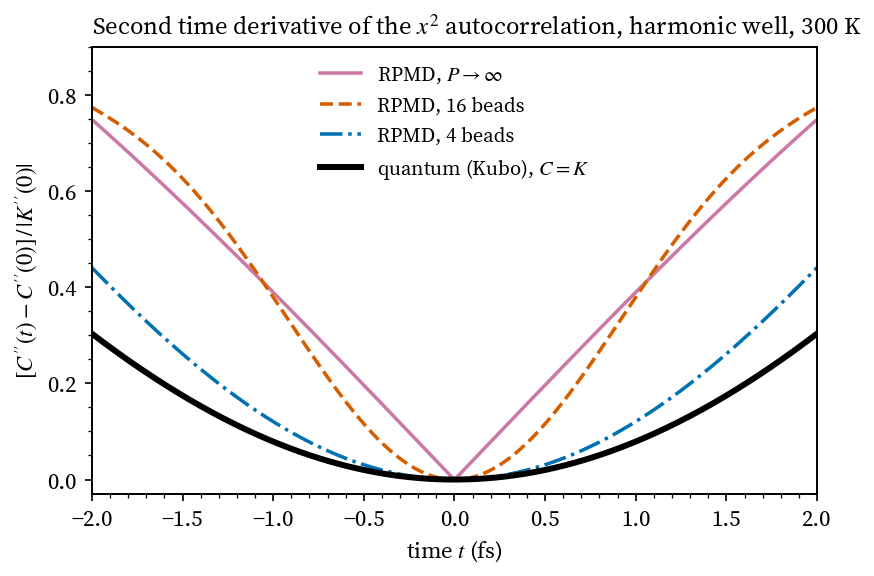

All four curves describe the operator $x^2$ in a harmonic well with $\omega=0.2\ \mathrm{fs^{-1}}$ and $\beta\hbar\omega=5.09$, where $\beta=1/k_BT$. $K$ is the exact Kubo-transformed autocorrelation. $C$ is its ring-polymer (RPMD) counterpart, computed analytically for $P$ beads of the physical mass $m$. Each curve has its own value at $t=0$ subtracted, so only the change of the second derivative remains.

**One frequency gives the black curve.** In ladder operators, $x^2$ contains $a^2$, $a^{\dagger2}$ and a part constant in time. The only quantum frequency is therefore $2\omega$, and the plotted quantity is $1-\cos2\omega t$. It starts as the parabola $2\omega^2t^2$.

**The ring has $P$ frequencies.** The bead average of $x^2$ is a sum of squared normal modes, including those that stretch the springs. With mode frequencies $\omega_k$,

$$C''(t)-C''(0)=\frac{8}{(\beta m)^2}\sum_k\frac{\sin^2\omega_kt}{\omega_k^2}.$$

At very short times every term equals $t^2$, whatever its frequency. A stiff spring mode has a small amplitude, but it counts as much as the centroid. The initial curvature is thus proportional to the number of beads. Compare the orange and blue heights at 0.5 fs: their ratio is already slightly below the initial value of $16/4$, because the fastest orange modes are leaving the parabolic regime.

Relative to the black parabola, the initial curvature is $P/[(\beta\hbar\omega/2)\coth(\beta\hbar\omega/2)]=P/2.58$. Four beads give 1.55 times the quantum curvature; sixteen give 6.2 times. Adding beads moves this derivative away from the quantum result. The blue curve's closeness to black is no sign of a converged ring: its subtracted $|C''(0)|$ is 15% too small.

**Each parabola has a lifetime.** A term $\sin^2\omega_kt$ curves upward only until $\omega_kt=\pi/4$. For four beads the highest frequency is $0.37\ \mathrm{fs^{-1}}$, so every mode is still curving upward at the edge of the plot. For sixteen it is $1.27\ \mathrm{fs^{-1}}$, and the orange curve has an inflection within the window. Its high modes also crowd together just below that ceiling. They rise nearly in step, which makes orange steeper than pink for a while and carries it across the pink curve.

**Infinitely many modes turn $t^2$ into $|t|$.** As $P\to\infty$, the ceiling disappears. At any small $t$, the modes still in their parabolic regime are those with $\omega_k\lesssim1/|t|$. The internal frequencies approach an even spacing of $2\pi/\beta\hbar$, so the number of such modes grows as $\beta\hbar/|t|$. Each contributes $t^2$, giving a total proportional to $\beta\hbar|t|$; the faster modes add a contribution of the same order. Replacing the sum by an integral fixes the coefficient:

$$\sum_k\frac{\sin^2\omega_kt}{\omega_k^2}\;\to\;\frac{\beta\hbar|t|}{2},\qquad |t|\ll\beta\hbar,\quad \omega|t|\ll1.$$

This is the pink corner. In the plotted units its slope is $2\omega\tanh(\beta\hbar\omega/2)$, and the hyperbolic tangent is 0.99 here. Half the pink height at 1 fs should therefore return the well frequency in $\mathrm{fs^{-1}}$, to within the reading and the slight bend of the line.

**The corner is a failure of two limits to commute.** Fix a nonzero time and increase $P$: the ring result converges to pink. Fix $P$ and go to $t=0$: the curve is smooth, but its curvature, $C^{(4)}(0)$ in these units, grows linearly with $P$ without bound. The limiting function has a second derivative at the origin and no fourth.

Integrating the corner twice shows how this enters the correlation function itself. The quantum curve contributes only at order $t^4$, and the static values agree as $P\to\infty$, so the leading error is

$$C(t)-K(t)\approx\frac{2\hbar|t|^3}{3\beta m^2}.$$

An odd power of $|t|$ cannot occur in the Taylor series of the smooth, even function $K$. It is the mark left by the springs, even in a well where RPMD gives the position autocorrelation exactly.